Reweighting metadynamics: the constant c(t) and a time-independent estimator of F

1. Premises and conventions

I take a classical system with configuration x and potential energy U(x) at temperature T, and put β = 1/kT. The collective variable s(x) has period 2π, and M[f] = (1/2π) ∫ f(s) ds denotes the plain mean of a function over one period. The unbiased density is P₀(x) = exp(−βU)/Z₀, with Z₀ the normalising integral. I define the free-energy profile F by

q(s) = exp(−βF(s)) = 2π ∫ P₀(x) δ(s − s(x)) dx.   (1)

This fixes the additive constant of F through M[q] = 1. I assume q to be continuous and positive, so that it has a minimum q_min with 0 < q_min ≤ 1.

Three premises describe the bias V(s,t).

P1. The bias depends on x through s(x) and is quasi-static: given the bias built up to time t, the configuration at time t is canonically distributed in the potential U + V.

P2. The bias starts from V(s,0) = 0 and grows by the well-tempered rule. At intervals Δt a hill of shape K(s − s′) ≥ 0 and height h exp(−βV(s′,t)/(γ − 1)) is added at the current value s′ of the variable. Here h > 0, and γ > 1 is the bias factor.

P3. I take the limit of small, frequent and narrow hills at a fixed rate r = h M[K]/Δt. The growth of V is then replaced by its average over the distribution in P1, and K by 2π M[K] δ(s − s′).

Sections 2 and 3 rest on P1 alone. The later sections use all three premises.

2. The constant c(t)

By P1 the density at time t is

P_V(x,t) = exp(−βU(x) − βV(s(x),t))/Z_V(t).

To compare the two normalising integrals I insert 1 = ∫ δ(s − s(x)) ds and integrate over x first, using (1):

Z_V/Z₀ = ∫ P₀(x) exp(−βV(s(x),t)) dx = M[q exp(−βV)].   (2)

I define c(t) by exp(−βc) = Z_V/Z₀. Since M[q] = 1, I can write this as

c(t) = kT ln[ ∫ exp(−βF) ds / ∫ exp(−β(F + V)) ds ],   (3)

a form in which any constant added to F cancels. The biased density becomes

P_V(x,t) = P₀(x) exp(−β(V(s(x),t) − c(t))).   (4)

Integrating (4) at fixed s gives the biased distribution of the collective variable,

q_V(s,t) = q(s) exp(−β(V(s,t) − c(t))),   M[q_V] = 1.   (5)

Differentiating (2) with respect to time gives dc/dt = M[q_V ∂V/∂t]. 

3. The weights

Equation (4) can be solved for P₀. With the weight

w(x,t) = exp(β(V(s(x),t) − c(t)))   (6)

it reads P₀ = w P_V. I multiply by an observable O(x) and integrate over x:

⟨O w⟩_V = ⟨O⟩₀,   ⟨w⟩_V = 1.   (7)

The subscripts V and 0 mark biased and unbiased averages, and the second equality is the case O = 1. Nothing here requires O to be a function of s, so (7) covers coordinates that carry no bias.

The right-hand sides of (7) depend neither on t nor on the hills laid so far, so they survive an average over bias histories. I can thus pool N frames xᵢ taken at different times tᵢ:

O_est = Σᵢ O(xᵢ) wᵢ / Σᵢ wᵢ,   wᵢ = exp(β(V(s(xᵢ),tᵢ) − c(tᵢ))).   (8)

The numerator has expectation N⟨O⟩₀ and the denominator has expectation N. Provided both sums obey the law of large numbers, O_est converges to ⟨O⟩₀.

Formula (3) still contains the unknown F. To remove it I need the relation between V and F.

4. Solving for the well-tempered bias

Hill centres are drawn from the density q_V(s′,t)/2π. Averaging the rule P2 over this density with the narrow kernel of P3 gives

∂V/∂t = r exp(−βV/(γ − 1)) q_V.   (9)

I abbreviate a = γ/(γ − 1), so that a − 1 = 1/(γ − 1) and 1/a = 1 − 1/γ. Inserting (5) turns the right-hand side of (9) into r q exp(βc) exp(−aβV). Multiplication by aβ exp(aβV) then gives

∂ exp(aβV)/∂t = aβr q(s) exp(βc(t)).

The right-hand side is a function of s times a function of t. I integrate from V = 0:

exp(aβV(s,t)) = 1 + τ(t) q(s),   τ(t) = aβr ∫₀ᵗ exp(βc(t′)) dt′.   (10)

To connect τ with t I return to (9) and multiply it by β exp(βV/(γ − 1))/(γ − 1):

∂ exp(βV/(γ − 1))/∂t = q_V/t₀,   t₀ = (γ − 1)kT/r.

I take the mean over s, use M[q_V] = 1, integrate over time and insert (10):

M[exp(βV/(γ − 1))] = M[(1 + τq)^(1/γ)] = 1 + t/t₀.   (11)

The middle expression rises monotonically and without bound from 1 as τ grows, so (11) fixes τ for each t. The power 1/γ is concave, and Jensen's inequality gives M[(1 + τq)^(1/γ)] ≤ (1 + τ)^(1/γ). Hence

1 + τ ≥ (1 + t/t₀)^γ.   (12)

5. The well-tempered limit

By (12) the product τ q_min grows without bound. For τ q_min ≫ 1 I drop the 1 in (10), which leaves

exp(−βF) ≈ exp(aβV)/τ,   that is,   V ≈ −(1 − 1/γ)F + (kT/a) ln τ.   (13)

I substitute the first form into both integrals of (3). The factor 1/τ cancels, and the exponent in the denominator becomes (a − 1)βV = βV/(γ − 1). I call the result c_wt:

βc_wt(t) = ln[ ∫ exp(γβV/(γ − 1)) ds / ∫ exp(βV/(γ − 1)) ds ].   (14)

This expression is computed from the current bias and makes the weights (6) usable without knowledge of F.

The condition M[q] = 1 applied to (13) gives τ ≈ M[exp(aβV)]. Eliminating τ, I obtain the estimator

βF_est(s) = −γβV(s,t)/(γ − 1) + ln M[exp(γβV/(γ − 1))].   (15)

At late times the first term falls as −ln τ and the second rises as ln τ. Their sum tends to βF(s), additive constant included, so profiles from different late times can be compared without shifting them.

6. The size of the dropped term

Inserting the full solution (10) into (15) gives

q_est = exp(−βF_est) = (1 + τq)/(1 + τ).   (16)

The estimated distribution is thus the true one mixed with a uniform one of weight 1/(1 + τ). I put ε = 1/(τ q_min). The ratio q_est/q = (τ + 1/q)/(1 + τ) is smaller than (τ + 1/q_min)/τ = 1 + ε. It is larger than τ/(1 + τ), which is at least 1/(1 + ε) because q_min ≤ 1.

Equation (14) can be written exp(−βc_wt) = M[q_est exp(−βV)], while (2) reads exp(−βc) = M[q exp(−βV)]. The integrands are positive, so the ratio of these two means lies between the same limits as q_est/q. Therefore

|β(F_est − F)| ≤ ln(1 + ε),   |β(c_wt − c)| ≤ ln(1 + ε).   (17)

By (12), both errors fall at least as fast as t^(−γ) under P1 to P3.

I can now also see what c does in (8). With the bare weights exp(βV), a frame at time t would have expected weight exp(βc(t)) in place of 1. The ratio of the expected sums would still be ⟨O⟩₀, but the frames would count unequally. At late times (11) gives 1 + t/t₀ ≈ τ^(1/γ) M[q^(1/γ)], and (14) gives exp(βc) ≈ τ/(1 + t/t₀). Eliminating τ,

exp(βc) ≈ (1 + t/t₀)^(γ − 1) / (M[q^(1/γ)])^γ.   (18)

Integrating t^(γ − 1), I find that the second half of a long run with evenly spaced frames would carry the fraction 1 − 2^(−γ) of the expected weight. With c included it carries one half.

7. The second torsion of pentane from a bias on the first

I model pentane by its two backbone torsions φ₁ and φ₂, with a flat measure on −π < φ ≤ π. Trans is at φ = π, and I call the range |φ| < 2π/3 gauche. The assumed energy surface at the temperature T is

U = u(φ₁) + u(φ₂) − kT ln(1 − λ[f(φ₁)f(−φ₂) + f(−φ₁)f(φ₂)]),

u(φ) = A(1 + cos φ) + B(1 + cos 3φ),   f(φ) = exp(κ[cos(φ − π/3) − 1]).

The logarithmic term penalises gauche pairs of opposite sign. The assumed parameters are A = 2 kJ/mol, B = 6 kJ/mol, λ = 0.9 and κ = 2, for which the argument of the logarithm stays positive. All numbers below belong to this model. Energies are per mole, so kT stands for RT. I choose T = 300 K and γ = 5, bias s = φ₁, and ask for the mean of χ, which is 1 when φ₂ is gauche and 0 otherwise.

Let I and I_f be the integrals of exp(−βu) and f exp(−βu) over a period, and J and J_f the same integrals over the gauche range. Since u is even, replacing f(φ) by f(−φ) leaves them unchanged. With b(s) = f(s) + f(−s), integration over φ₂ gives

q(s) ∝ exp(−βu(s)) [I − λ I_f b(s)],

g(s) = [J − λ J_f b(s)] / [I − λ I_f b(s)],

where g is the probability of gauche φ₂ at fixed φ₁ = s. The bias is constant at fixed s and leaves g unchanged, so ⟨χ⟩₀ = M[g q] and ⟨χ⟩_V = M[g q_V].

Quadrature gives g(π) = 0.378 and g(π/3) = 0.262. The unbiased targets are ⟨χ⟩₀ = 0.3410 and, at the boundary between trans and gauche, βF(2π/3) = 3.278.

For four values of τ I take V from (10), t from (11), c from (3), c_wt from (14) and F_est from (15). The weight w_wt is (6) with c_wt in place of c, so that ⟨χ w_wt⟩_V = ⟨χ⟩₀ exp(β(c − c_wt)).

τ ; t/t₀ ; βc ; βc_wt ; ⟨χ⟩_V ; ⟨χ w_wt⟩_V ; βF_est(2π/3)
10 ; 0.416 ; 2.2994 ; 2.0499 ; 0.3200 ; 0.4376 ; 2.078
100 ; 1.084 ; 3.9392 ; 3.8808 ; 0.3200 ; 0.3615 ; 3.052
1000 ; 2.260 ; 5.7345 ; 5.7272 ; 0.3199 ; 0.3435 ; 3.252
10000 ; 4.158 ; 7.5706 ; 7.5698 ; 0.3199 ; 0.3412 ; 3.275

Between the last two rows βV(2π/3) rises by 1.82, while βF_est(2π/3) changes by 0.023. With q_min = 0.0105, the bound (17) for the last row is 0.0095. The errors in that row, 7.5 × 10⁻⁴ in βc_wt and 0.0025 in βF_est(2π/3), both lie below it.

The figure compares the errors of βF_est(2π/3) and βc_wt with the bound ln(1 + ε) of (17) as τ grows, at T = 300 K and γ = 5. Both stay below the bound over the whole range, and the error of βc_wt is the smaller of the two. Once τ is well above 1/q_min ≈ 96, all three curves fall as 1/τ.

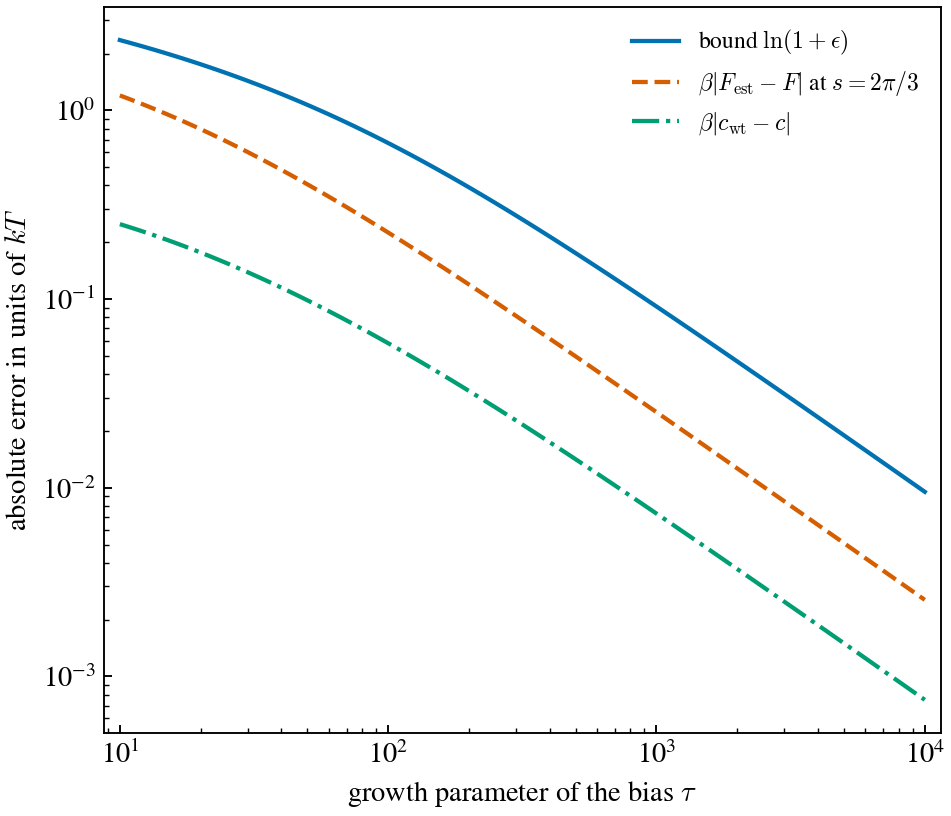

In the last row the bias has raised the gauche probability of φ₁ from 0.341 to 0.611. Because g is lower at gauche than at trans φ₁, the unweighted gauche probability of the second torsion is pulled down to 0.3199, which is 6.2 percent below its unbiased value. Weighting with c_wt, built from the bias alone, gives 0.3412, and weighting with c from (3) returns the unbiased 0.3410.